Shunting floor on the write power of an intrinsic spin Hall channel

I want the power needed to destabilise a magnetic layer by spin-orbit torque, as a function of the resistivity of the spin Hall channel beneath it, when the spin Hall conductivity of the channel stays constant. I first find how the current divides between the two layers, then the spin current the magnet requires, and from these the critical field and the power.

1. Premises and conventions

I use SI units, with e > 0 the elementary charge and γ > 0 the magnitude of the gyromagnetic ratio. The channel H occupies 0 < z < t_H, and the magnet F lies directly on it with thickness t_F. Both cover the same rectangle, of length L along x and width w along y. Power per area means the Joule power dissipated in these two layers divided by Lw.

I quote spin currents in charge units: a spin current density J_s carries an angular momentum flux (ħ/2e)J_s. Then J_s is in A/m², the spin Hall conductivity σ_SH is in Ω⁻¹ m⁻¹, and the spin Hall ratio θ is a pure number.

P1, conduction. Each layer is a uniform, isotropic ohmic conductor of finite resistivity, ρ_H or ρ_F. The charge current density is the local field divided by the local resistivity, with no contribution from spin currents or from the magnetisation. The end faces x = 0 and x = L are equipotentials across both layers, and no charge crosses the other outer faces. Conduction is quasi-static.

P2, source. A field E along x drives in the channel a spin current σ_SH E that flows along z and is polarised along the y axis. I take σ_SH and E as positive and put their signs into the direction of polarisation. The ratio of this spin current to the channel's charge current density E/ρ_H is

θ = σ_SH ρ_H. (1)

By an intrinsic channel I mean one whose σ_SH keeps the same value when ρ_H is varied.

P3, transmission. The spin current delivered to the magnet is

J_s = η σ_SH E, (2)

where the spin transmission η lies in 0 < η ≤ 1 and does not depend on ρ_H. It includes the losses within the channel and at the interface. The magnet absorbs the part of this current that is transverse to its magnetisation.

P4, magnet. The magnet is a single domain at zero temperature, with saturation magnetisation M_s, unit direction m and Gilbert damping α > 0. Its energy density is (M_s/2)(B₁m_x² + B₂m_z²), where the stiffness fields B₁ and B₂ are positive, are measured in tesla and include the demagnetising field. The easy axis is therefore y. The absorbed spin current supplies the whole current-induced torque; the model has no field-like torque and no Oersted field.

P5, comparison. When I vary ρ_H, I hold t_H, t_F, ρ_F, M_s, α, B₁ and B₂ fixed.

The results apply over any interval of ρ_H in which these premises hold. In section 7 I replace P3 by a diffusion model.

2. The two layers share one field

I apply a voltage V between the end faces and try the potential φ = V(1 − x/L). It satisfies Laplace's equation in each layer and takes the prescribed values on the ends. It is continuous at the interface, and it drives no current along y or z, so it meets the conditions at the interface and on the free faces.

To see that it is the solution, I let δφ be the difference between two solutions. This difference vanishes on the ends, and its current has no divergence and no normal component on the other outer faces. The divergence theorem then makes the volume integral of |∇δφ|²/ρ zero. Hence δφ is constant, and its value on the ends makes it zero.

Both layers thus see the same field E = V/L, and their current densities are J_H = E/ρ_H and J_F = E/ρ_F. I define the sheet conductances

G_H = t_H/ρ_H, G_F = t_F/ρ_F.

Integrating the current density over the cross-section gives the total current

I = wE(G_H + G_F). (3)

The channel carries the share f_H = G_H/(G_H + G_F), and the magnet carries f_F = 1 − f_H. The Joule power per volume is E²/ρ. Integrating it through the thickness gives the power per area

P = E²(t_H/ρ_H + t_F/ρ_F). (4)

By (3) this equals VI/(Lw), the power per area supplied at the end faces.

3. The spin current that the magnet requires

Let p be the unit direction of the magnetic moment carried by the incoming spins. Its part transverse to m is p − (p·m)m = m × (p × m). The magnet holds an angular momentum M_s t_F/γ per area and receives transverse angular momentum at the rate (ħ/2e)J_s times this transverse part. For both the magnet and the incoming spins the angular momentum is opposite to the moment, so the two signs cancel. The Landau-Lifshitz-Gilbert equation with this torque is

dm/dt = −γ m × B + α m × dm/dt + γB_D m × (p × m), (5)

B_D = ħJ_s/(2e M_s t_F). (6)

The effective field B is minus the derivative of the energy density with respect to M_s m, so B = −(B₁m_x, 0, B₂m_z).

I start the magnet along +y and choose the polarity of the drive so that p points along −y. To first order in the tilt, m = (m_x, 1, m_z), and the three vector products are

m × B = (−B₂m_z, 0, B₁m_x),
m × dm/dt = (dm_z/dt, 0, −dm_x/dt),
m × (p × m) = (m_x, 0, m_z).

The x and z components of (5) become

dm_x/dt − α dm_z/dt = γ(B_D m_x + B₂m_z),
α dm_x/dt + dm_z/dt = γ(−B₁m_x + B_D m_z).

I add α times the second equation to the first, and subtract α times the first from the second. This separates the derivatives:

(1 + α²) dm_x/dt = γ[(B_D − αB₁)m_x + (B₂ + αB_D)m_z],
(1 + α²) dm_z/dt = γ[−(B₁ + αB_D)m_x + (B_D − αB₂)m_z].

The tilt therefore evolves under a real 2 × 2 matrix K, with

tr K = γ[2B_D − α(B₁ + B₂)]/(1 + α²),
det K = γ²(B₁B₂ + B_D²)/(1 + α²). (7)

In the determinant the terms linear in B_D cancel, and the remaining terms share a factor 1 + α², which removes one power of it from the denominator.

The determinant is positive for every B_D. The two eigenvalues are then either real and of the same sign, or complex conjugates, and in both cases their real parts have the sign of the trace. The tilt decays for B_D < α(B₁ + B₂)/2 and grows for B_D > α(B₁ + B₂)/2. I call the drive critical at this loss of linear stability. Inserting the critical B_D in (6) gives the required spin current

J_sc = e α M_s t_F (B₁ + B₂)/ħ. (8)

By P5 every factor in (8) stays fixed when ρ_H changes.

4. The critical field

Setting J_s = J_sc in (2) gives

E_c = J_sc/(η σ_SH). (9)

The numerator is independent of ρ_H by (8), σ_SH is independent of it by P2, and η by P3. The critical field, and with it the critical voltage V_c = E_c L, is therefore independent of the channel resistivity. For full transmission, η = 1, it reduces to J_sc/σ_SH.

The critical current density in the channel follows from (1) and (9):

J_Hc = E_c/ρ_H = J_sc/(ηθ). (10)

Raising ρ_H raises θ and lowers J_Hc in the same proportion, which leaves the product ρ_H J_Hc = E_c unchanged. The magnet sits in that same field, so its current density E_c/ρ_F does not fall at all.

5. The power and its floor

I insert (9) in (4). The critical power per area is

P_c = [J_sc/(η σ_SH)]² (t_H/ρ_H + t_F/ρ_F) = P_H + P_F, (11)

with the channel term P_H = E_c² t_H/ρ_H and the magnet term P_F = E_c² t_F/ρ_F. The channel term is positive and proportional to 1/ρ_H, and the magnet term is independent of ρ_H. For every finite ρ_H it follows that

P_c > P_F = [J_sc/(η σ_SH)]² t_F/ρ_F. (12)

This is the shunting floor. The derivative dP_c/dρ_H = −E_c² t_H/ρ_H² is negative, so there is no optimum at a finite resistivity. Expression (11) tends to P_F as ρ_H → ∞, so no larger constant bounds it from below for all ρ_H. Since P_F does not contain t_H, thinning the channel at fixed η cannot take the power below the floor either.

The same argument applied to (3) gives a floor on the critical current:

I_c = wE_c(G_H + G_F) > wE_c G_F. (13)

Substituting (8) in (12) shows what sets the power floor:

P_F = [e α M_s (B₁ + B₂)/(ħ η σ_SH)]² t_F³/ρ_F. (14)

With the other factors fixed, the floor scales as the cube of the magnet's thickness. Two powers come from the required spin current and one from the magnet's sheet conductance. It is inversely proportional to ρ_F and to the square of ησ_SH.

6. Consequences

The two terms of (11) are equal when G_H = G_F, that is, at the crossover resistivity

ρ* = ρ_F t_H/t_F. (15)

Since P_H/P_F = G_H/G_F = ρ*/ρ_H, I can write

P_c = P_F(1 + ρ*/ρ_H) = P_F/f_F. (16)

The floor is thus the present power multiplied by the magnet's present share of the current. No increase of ρ_H can lower the power by a factor as large as 1/f_F. To bring the power down to (1 + ε)P_F or less, for a chosen ε > 0, I need ρ_H ≥ ρ*/ε.

Differentiating (16) gives the local return on resistivity:

d ln P_c/d ln ρ_H = −ρ*/(ρ_H + ρ*) = −f_H. (17)

The slope tends to −1 for ρ_H ≪ ρ*, equals −1/2 at the crossover, and tends to zero for ρ_H ≫ ρ*.

I can also express (11) through the spin Hall ratio, using σ_SH = θ/ρ_H:

P_c = [J_sc/(ηθ)]² ρ_H t_H (1 + ρ_H/ρ*). (18)

The factor in front of the last bracket is the channel's own dissipation, J_Hc² ρ_H t_H, which falls as 1/ρ_H because θ is proportional to ρ_H. The last bracket is the shunting factor 1/f_H, which grows linearly with ρ_H. The product of the falling factor and the growing part of the bracket is the constant P_F.

The floor carries over to pulses above threshold. By (2) and (6), the drive enters the full nonlinear equation (5) through B_D = ħησ_SH E/(2e M_s t_F), which does not contain ρ_H. A waveform E(t) that reverses the magnet from a given initial tilt at one resistivity therefore produces the same trajectory at every other resistivity. Integrating (4) over that pulse gives the write energy

W = Lw(G_H + G_F) ∫E² dt > Lw G_F ∫E² dt. (19)

The ratio of the energy to its floor is again 1/f_F, whatever the shape of the pulse.

7. The floor when the transmission comes from spin diffusion

I now replace P3 by a model that yields η, and keep the other premises. I consider the spin component transverse to m and drop its common vector factor m × (p × m). Let μ(z) be its spin accumulation, in volts, and j(z) its spin current toward the magnet. With a spin diffusion length λ, I take

j = σ_SH E − (1/ρ_H) dμ/dz, dj/dz = −μ/(ρ_H λ²).

No spin leaves through the bottom face, so j(0) = 0. The magnet absorbs J_s = j(t_H) = gμ(t_H), where g is a real, positive, constant interface conductance per area. I define

s = t_H/λ, b = 1/(g ρ_H λ).

The two transport equations combine to d²μ/dz² = μ/λ². The condition at z = 0 fixes the coefficient of the hyperbolic sine, leaving one constant a:

μ = ρ_H λ σ_SH E [sinh(z/λ) + a cosh(z/λ)].

After division by σ_SH E, the condition at z = t_H reads

1 − cosh s − a sinh s = (sinh s + a cosh s)/b,

and its solution is a = −[sinh s + b(cosh s − 1)]/(cosh s + b sinh s). Each side of that condition equals J_s/(σ_SH E), which is η. Substituting a and using cosh²s − sinh²s = 1, I obtain

η = (cosh s − 1)/(cosh s + b sinh s). (20)

As s → ∞ this tends to η∞ = 1/(1 + b). The relative shortfall is

1 − η/η∞ = [1 + b(1 − exp(−s))]/(cosh s + b sinh s). (21)

It is positive. It is also less than 2 exp(−s), because 2 exp(−s) times the denominator exceeds the numerator by exp(−2s) + b[exp(−s) − exp(−2s)], which is positive.

Suppose that the product ρ_H λ stays fixed as ρ_H varies. Then b and η∞ are constants, s is proportional to ρ_H, and P3 holds to within the relative amount 2 exp(−s). Moreover,

dη/ds = [sinh s + b(cosh s − 1)]/(cosh s + b sinh s)² > 0.

Both 1/η² and G_H + G_F then fall as ρ_H rises. The power (11) decreases monotonically toward the floor (12) evaluated with η = η∞.

For any other dependence of λ on ρ_H, equation (20) still gives η < 1, since its numerator is less than cosh s and its denominator is greater. Within this diffusion model I therefore have the bound

P_c > (J_sc/σ_SH)² t_F/ρ_F, (22)

which needs no premise of fixed transmission.

8. Numerical illustration

I take a Pt-Hf multilayer channel with ρ_H = 140 µΩ cm under t_F = 1.2 nm of Co, and treat the multilayer as one uniform conductor. All the remaining inputs are assumed parameters, so the results belong to this model and are not measured properties of Pt-Hf or Co.

For the channel I assume t_H = 5 nm, σ_SH = 4.0 × 10⁵ Ω⁻¹ m⁻¹ and a fixed transmission η = 0.5. For the magnet I assume ρ_F = 40 µΩ cm, M_s = 1.2 × 10⁶ A/m, α = 0.02, B₁ = 0.02 T and B₂ = 0.3 T. The assumed footprint is L = 100 nm by w = 200 nm.

Equation (1) gives θ = 0.560, and (8) gives J_sc = 1.40 × 10¹⁰ A/m². By (9) the critical field is E_c = 7.00 × 10⁴ V/m, so that V_c = 7.00 mV. By (10) the channel current density is J_Hc = 5.00 × 10¹⁰ A/m².

The sheet conductances are G_H = 0.00357 Ω⁻¹ and G_F = 0.00300 Ω⁻¹, so the magnet carries 45.7% of the current. The critical current is 92.0 µA, against a floor of 42.0 µA from (13). The terms of (11) are

channel: P_H = 1.75 × 10⁷ W/m²,
magnet, the floor: P_F = 1.47 × 10⁷ W/m²,
sum: P_c = 3.22 × 10⁷ W/m².

Over the footprint the critical power is 644 nW, of which 294 nW is the floor.

To compare with section 7, I assume b = 1 and λ = 1 nm at the given resistivity, with ρ_H λ fixed. Then η∞ equals the fixed transmission used above, and the floor is unchanged. Equation (20) gives η = 0.493, which raises P_c by 2.74%.

Returning to fixed transmission, I find the crossover (15) at ρ* = 167 µΩ cm. The channel lies below it, and the slope (17) is −0.543. Doubling the resistivity to 280 µΩ cm doubles θ and halves J_Hc, but it lowers the power by 27.2%, to 2.35 × 10⁷ W/m². Coming within 10% of the floor would require the premises to hold up to ρ_H = 1670 µΩ cm. Starting from 140 µΩ cm, the factor by which any increase of channel resistivity can lower the critical power of this model is bounded by 1/f_F = 2.19.

The plot below shows the critical power (11) against ρ_H on logarithmic axes, with σ_SH, t_H and the magnet held at the values above. At fixed η = 0.5 the channel term P_H falls as 1/ρ_H and crosses the floor at ρ* = 167 µΩ cm, beyond which P_c levels off toward P_F = 1.47 × 10⁷ W/m². With the transmission (20), for b = 1 and fixed ρ_H λ, the power is higher at low resistivity, where λ is no longer small compared with t_H, but it approaches the same floor.

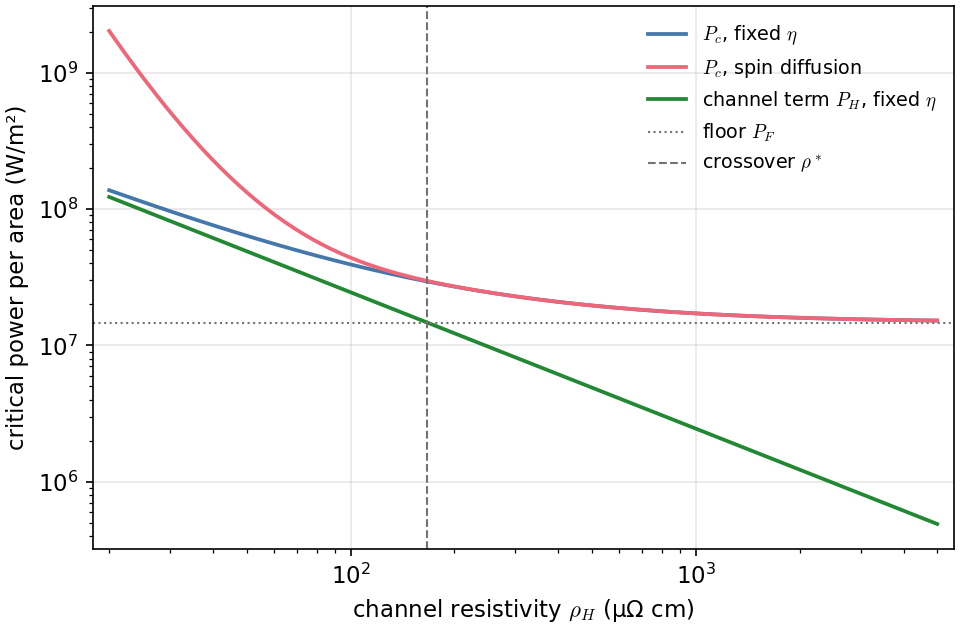

